How strongly a metal's electrons screen a charge, or how they respond to a lattice vibration, depends on their density response to a static potential wave of wavevector $\mathbf q$. For free electrons at zero temperature, a program can find it by summing $1/(\varepsilon_k-\varepsilon_{|\mathbf k+\mathbf q|})$ over a mesh of occupied states $\mathbf k$, where $\varepsilon_k=\hbar^2k^2/2m$. The drawing, a flat cut through spheres of radius $k_F$, shows where that sum needs care.

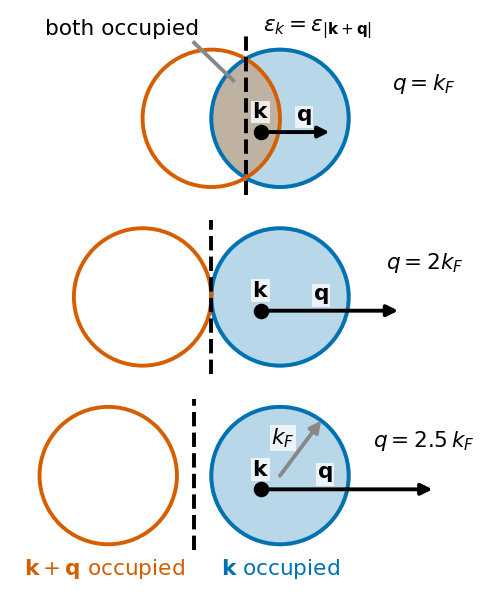

The dashed line is where the denominator vanishes. At a distance $d$ to its right,

$$\varepsilon_k-\varepsilon_{|\mathbf k+\mathbf q|}=-\frac{\hbar^2 q\,d}{m},$$

and to its left the sign is reversed. So you can read the weight of any state, $1/d$, with a ruler.

In the top panel the line cuts through occupied states. Mesh points beside it give huge terms of both signs, and a point exactly on it stops the program with a division by zero. Now reflect the black dot in the dashed line. Its image lies in the same shaded region, with the opposite denominator, so the two terms cancel. The whole region cancels this way, which gives a simple rule: skip every $\mathbf k$ whose partner $\mathbf k+\mathbf q$ is also occupied. All remaining terms have one sign, and what is left of the blue disc meets the line only at the tips of the shaded region.

The setting $q$ decides how much this rule saves. From the middle panel onwards there is nothing to skip, but there the disc still touches the line, so the mesh must be fine near that point.

In the bottom panel a coarser mesh will do. Using the grey arrow as your ruler, measure from the dashed line to the near and far edges of the blue disc. The far distance is nine times the near one, so the weights vary by a factor of nine and never diverge. With $\varepsilon_F=\hbar^2k_F^2/2m$, the energy difference here has the size $5\,\varepsilon_F\,d/k_F$; your near distance makes the smallest one $1.25\,\varepsilon_F$.